# Working notes: reading the exponent of a 1s² core from np energies

## The data and what I want from them

A lithium atom in a state 1s²np has an outer electron that sees net charge $z=1$ outside the core and a stronger attraction inside it. I have four np energies, divided by $hc$ and counted upward from a reference level. The distance $L$ from that level to the series limit is unknown. The readings are made for the exercise. They imitate the output of a first-order calculation, rounded to the last digit shown.

| level | reading $G_n$ / cm⁻¹ |
|---|---|
| 6p | 123.93 |
| 8p | 1462.29 |
| 12p | 2417.34 |
| 20p | 2905.89 |

Each reading can be off by at most $h_w=$ 0.005 cm⁻¹, half a unit of the last digit. I want two parameters: the limit $L$ and the exponent $\zeta$ of the core orbital, which is proportional to $e^{-\zeta r}$.

My premises are:

- The nucleus is fixed and the core is frozen.
- The outer electron feels the electrostatic potential of the nucleus and the two core electrons. Exchange, core polarisation and spin-orbit coupling are left out.
- The departure from a pure Coulomb field enters the energy to first order.

I use atomic units, so $r$ is in bohr and $\zeta$ in inverse bohr. The radial function $P_{nl}(r)$ is normalised by $\int_0^\infty P_{nl}^2\,dr=1$.

## The core correction

One core electron has radial density $4\zeta^3r^2e^{-2\zeta r}$. The charge inside $r$ acts as if it sat at the centre, and each shell outside contributes its own constant potential. The repulsion energy of the outer electron with one core electron is therefore

$$\frac1r-\left(\zeta+\frac1r\right)e^{-2\zeta r}.$$

Two of these, added to the nuclear attraction $-(z+2)/r$, give $-z/r+\delta V$ with

$$\delta V(r)=-2\left(\zeta+\frac1r\right)e^{-2\zeta r}.$$

I keep $z$ general for now, because it shows how the result scales. For lithium $z=1$.

## The outer electron inside the core

At fixed $r$ and large $n$, the energy $-z^2/2n^2$ drops out of the radial equation:

$$P''=\left[\frac{l(l+1)}{r^2}-\frac{2z}{r}\right]P .$$

The solution regular at the origin is $\sqrt{2r}\,J_{2l+1}(\sqrt{8zr})$ times a constant. I get the constant from the behaviour of the normalised hydrogenic function at small $r$:

$$P_{nl}^2\to\frac{z}{n^3}\,\frac{(2zr)^{2l+2}}{[(2l+1)!]^2}\prod_{k=1}^{l}\left(1-\frac{k^2}{n^2}\right).$$

The product tends to 1 for large $n$. Since $J_\nu(s)\to(s/2)^\nu/\nu!$ for small $s$, the square of $\sqrt{2r}\,J_{2l+1}(\sqrt{8zr})$ starts as $2r(2zr)^{2l+1}/[(2l+1)!]^2$. The constant is thus $z\,n^{-3/2}$, and

$$P_{nl}\to z\,n^{-3/2}\sqrt{2r}\;J_{2l+1}(\sqrt{8zr}).$$

The shape no longer depends on $n$; what is left is the factor $n^{-3/2}$. The first-order shift $\int P_{nl}^2\,\delta V\,dr$ then scales as $n^{-3}$:

$$\Delta E=-\frac{z^2\delta_l}{n^3},\qquad \delta_l=-2\int_0^\infty r\,J_{2l+1}^2(\sqrt{8zr})\,\delta V\,dr .$$

This $\delta_l$ is the quantum defect to first order, because $-z^2/[2(n-\delta_l)^2]$ has the linear term $-z^2\delta_l/n^3$.

## A closed form for the defect

With the core correction inserted,

$$\delta_l=4\int_0^\infty(\zeta r+1)\,e^{-2\zeta r}J_\nu^2(\sqrt{8zr})\,dr,\qquad \nu=2l+1 .$$

Weber's second exponential integral gives, for $s>0$,

$$K(s)=\int_0^\infty e^{-sr}J_\nu^2(\sqrt{8zr})\,dr=\frac1s\,e^{-4z/s}I_\nu\!\left(\frac{4z}{s}\right).$$

A factor $r$ under the integral is $-d/ds$, so $\delta_l=4[K-\zeta K']$ at $s=2\zeta$. I change to the variable $y=4z/s$, which equals $2z/\zeta$ at the point I need. Then $K=y\,e^{-y}I_\nu(y)/4z$ and $-\zeta K'=\tfrac12\,y\,dK/dy$. With $yI_\nu'=\nu I_\nu+yI_{\nu+1}$ I find

$$\delta_l=\frac{y\,e^{-y}}{2z}\Big[(2l+4-y)\,I_{2l+1}(y)+y\,I_{2l+2}(y)\Big],\qquad y=\frac{2z}{\zeta}.$$

For $y\ll1$ the leading term is

$$\delta_l\approx\frac{2l+4}{z\,(2l+1)!}\left(\frac z\zeta\right)^{2l+2}.$$

With $1/\zeta$ as the core radius, this is the power $(z r_{\rm core})^{2l+2}$. For p states it is the fourth power, so a modest change in $\zeta$ makes a large change in $\delta_1$. That helps the inversion.

I also need to know that one defect belongs to one exponent. Differentiating under the integral gives

$$\frac{d\delta_l}{d\zeta}=-4\int_0^\infty(r+2\zeta r^2)\,e^{-2\zeta r}J_\nu^2(\sqrt{8zr})\,dr<0 .$$

The defect falls steadily as $\zeta$ grows, so the inversion has at most one solution.

The plot below shows the closed form and its leading term for p states, $l=1$, with $z=1$. The two approach each other for a compact core, at large $\zeta$. Towards small $\zeta$ the leading term lies far above the closed form, which is less steep there, so I use the full expression for the inversion.

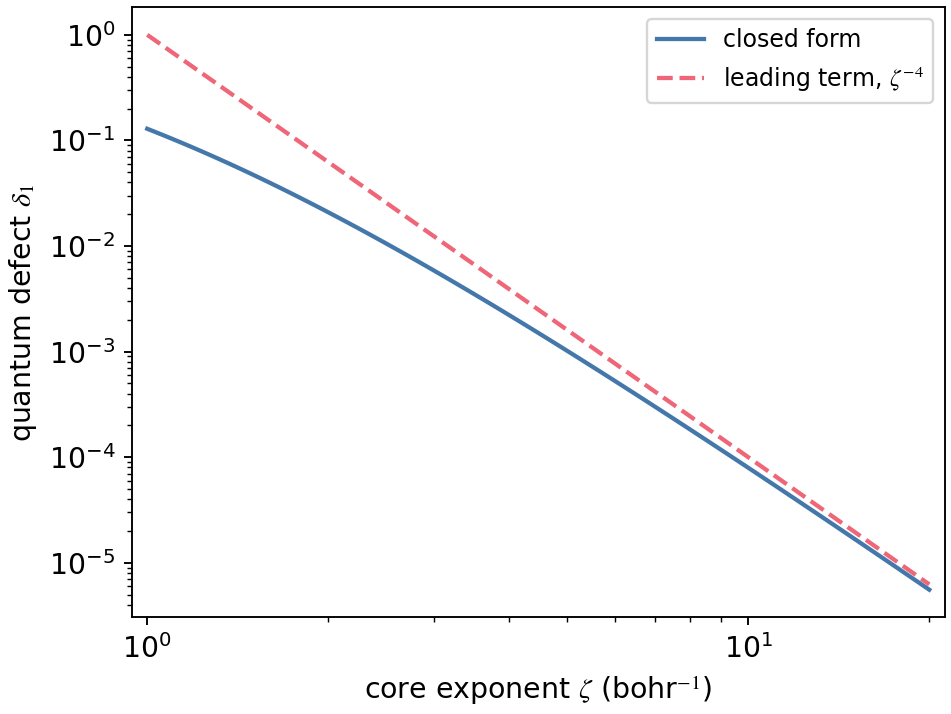

## First pass: pure $n^{-3}$

From here on $z=1$ and $\delta$ stands for $\delta_1$. One hartree divided by $hc$ is $2R_\infty$, where $R_\infty$ is the Rydberg constant. The readings should obey

$$G_n=L-\frac{R_\infty}{n^2}-\frac{2R_\infty}{n^3}\,\delta .$$

I move the known Coulomb term to the left, $Y_n=G_n+R_\infty/n^2$, and have a straight line $Y_n=L-X_n\delta$ with $X_n=2R_\infty/n^3$. With bars for means over the four levels, least squares with equal weights gives

$$\delta=-\frac{\sum(X_n-\bar X)\,Y_n}{S},\qquad L=\bar Y+\delta\bar X,\qquad S=\sum(X_n-\bar X)^2 .$$

The result is $\delta=$ 0.008130, and the closed form returns $\zeta=$ 2.712.

Before I believe this, I check the residuals. If the line were right, the true parameters would leave four residuals of at most $h_w$ each, and a sum of squares of at most $4h_w^2=$ 1.00 × 10⁻⁴ cm⁻². Least squares can only do better than that. My fit leaves 7.39 × 10⁻⁴ cm⁻², which is more than the limit. So rounding can't account for the misfit, and the pure $n^{-3}$ line is rejected.

The small-$r$ formula shows where to look. For p states it carries the factor $1-1/n^2$, which I had set to 1, and at $n=6$ that factor is 35/36.

## Second pass: finite $n$

I return to the hydrogenic function at finite $n$. With $\rho=2r/n$ and generalised Laguerre polynomials normalised so that $L_k^{(3)}(0)=(k+3)!/(k!\,3!)$,

$$P_{np}=\sqrt{\frac{(n-2)!}{n^2\,(n+1)!}}\;\rho^2e^{-\rho/2}L_{n-2}^{(3)}(\rho).$$

The shift is now $-\delta^{(n)}/n^3$, where

$$\delta^{(n)}=\frac{4}{n^3-n}\int_0^\infty(\zeta r+1)\,e^{-2\zeta r}\rho^3e^{-\rho}\big[L_{n-2}^{(3)}(\rho)\big]^2dr .$$

I write $\delta^{(n)}=c_n\,\delta$, where $\delta$ is still the large-$n$ value. The factors $c_n$ depend on $\zeta$, so I evaluate them at the exponent from the first pass. The line keeps its form with $X_n=2R_\infty c_n/n^3$, and the same least-squares formulas apply.

| level | $c_n$ | residual $Y_n-L+X_n\delta$ / cm⁻¹ |
|---|---|---|
| 6p | 0.9760 | -0.0006 |
| 8p | 0.9865 | 0.0021 |
| 12p | 0.9940 | -0.0027 |
| 20p | 0.9979 | 0.0012 |

Every residual is now smaller than $h_w$. The sum of squares is 1.38 × 10⁻⁵ cm⁻², below the limit that the first pass broke. The parameters are

- $\delta=$ 0.008340,
- $\zeta=$ 2.6901,
- $L=$ 3180.460 cm⁻¹.

A third pass, with $c_n$ evaluated at the new exponent, moves $\zeta$ by 5 × 10⁻⁵. I stop here and compare that number with the data error below.

## How rounding errors reach the parameters

**From readings to defect.** Let reading $n$ carry an error $e_n$. The fit is linear in the readings, so with $c_n$ held fixed

$$\Delta\delta=-\frac1S\sum(X_n-\bar X)\,e_n .$$

The coefficients add up to zero, so an error common to all readings leaves $\delta$ alone and goes into $L$. With $|e_n|\le h_w$ the worst case is

$$|\Delta\delta|\le\frac{h_w}{S}\sum|X_n-\bar X| ,$$

which is 1.1 × 10⁻⁵. If I treat the rounding errors as independent and uniformly distributed over $\pm h_w$, each has variance $h_w^2/3$. The standard deviation of $\delta$ is then

$$\sigma_\delta=\frac{h_w}{\sqrt{3S}},$$

or 3.8 × 10⁻⁶.

**From defect to exponent.** I define the logarithmic sensitivity $\kappa=-d\ln\delta/d\ln\zeta$. Differentiating the closed form with $l=1$ and removing second derivatives with Bessel's equation gives

$$\kappa=\frac{(24-11y+2y^2)\,I_3(y)+2y(2-y)\,I_4(y)}{(6-y)\,I_3(y)+y\,I_4(y)} .$$

For $y\to0$ this tends to 4, the power found above. At the inferred exponent $y=$ 0.743 and $\kappa=$ 3.21. The relative error of $\zeta$ is that of $\delta$ divided by $\kappa$:

$$\frac{|\Delta\zeta|}{\zeta}=\frac1\kappa\,\frac{|\Delta\delta|}{\delta} .$$

The steep dependence of the defect on the core size thus works in my favour. The worst-case error of $\zeta$ is 0.0011 and its standard deviation is 3.9 × 10⁻⁴.

**Level by level.** Combining the two steps,

$$\frac{\partial\zeta}{\partial G_n}=\frac{\zeta}{\kappa\,\delta}\,\frac{X_n-\bar X}{S} .$$

If I raise one reading by a unit of its last digit, 0.01 cm⁻¹, the exponent moves as follows.

| reading raised | change of $\zeta$ |
|---|---|
| 6p | 0.0011 |
| 8p | 5.5 × 10⁻⁵ |
| 12p | −4.7 × 10⁻⁴ |
| 20p | −6.5 × 10⁻⁴ |

The 6p reading has the largest influence. Raising it means weaker binding, hence a smaller defect and a more compact core. Raising the 20p reading does the opposite: it lifts the inferred limit, and the lower levels then look more strongly bound.

**The series limit.** Since $L=\bar Y+\delta\bar X$, each reading enters $L$ with the weight

$$w_n=\frac14-\frac{\bar X(X_n-\bar X)}{S} .$$

The worst case is $|\Delta L|\le h_w\sum|w_n|$, here 0.0067 cm⁻¹. The variance is

$$\sigma_L^2=\frac{h_w^2}{3}\left(\frac14+\frac{\bar X^2}{S}\right),$$

so $\sigma_L=$ 0.0021 cm⁻¹. The errors of $L$ and $\delta$ are linked. Their covariance is $h_w^2\bar X/3S$ and their correlation coefficient is

$$\frac{\bar X}{\sqrt{S/4+\bar X^2}} ,$$

or 0.72. It is positive: a limit placed too high tends to go with a defect that is too large and an exponent that is too small.

**The frozen factors.** I held $c_n$ fixed in these derivatives. The passes show what that costs. Between the first and second pass $\zeta$ changed by 0.021, more than ten times its worst-case error. Updating $c_n$ for that whole change moved the result by less than a fifth of the worst-case error.

The same comparison puts a price on the pure $n^{-3}$ line. Its bias in $\zeta$ is more than ten times what rounding can cause, so better readings would not have cured it.

## Result and a forward check

My answer, with worst-case rounding errors, is

- $\zeta=$ 2.6901 ± 0.0011 inverse bohr,
- $L=$ 3180.460 ± 0.007 cm⁻¹.

Now I can open the envelope. The readings were made with $\zeta=$ 2.69 and $L=$ 3180.461 cm⁻¹. Both values lie inside my intervals. Putting them into

$$G_n=L-\frac{R_\infty}{n^2}-\frac{2R_\infty}{n^3}\,\delta^{(n)}(\zeta)$$

reproduces all four readings to within $h_w$.

The exponent belongs to the model stated at the start: a frozen 1s² core, its electrostatic field, and first order in $\delta V$. Energies that contain exchange, core polarisation or higher orders would put those effects into the fitted defect, and the inversion would pass them on to $\zeta$.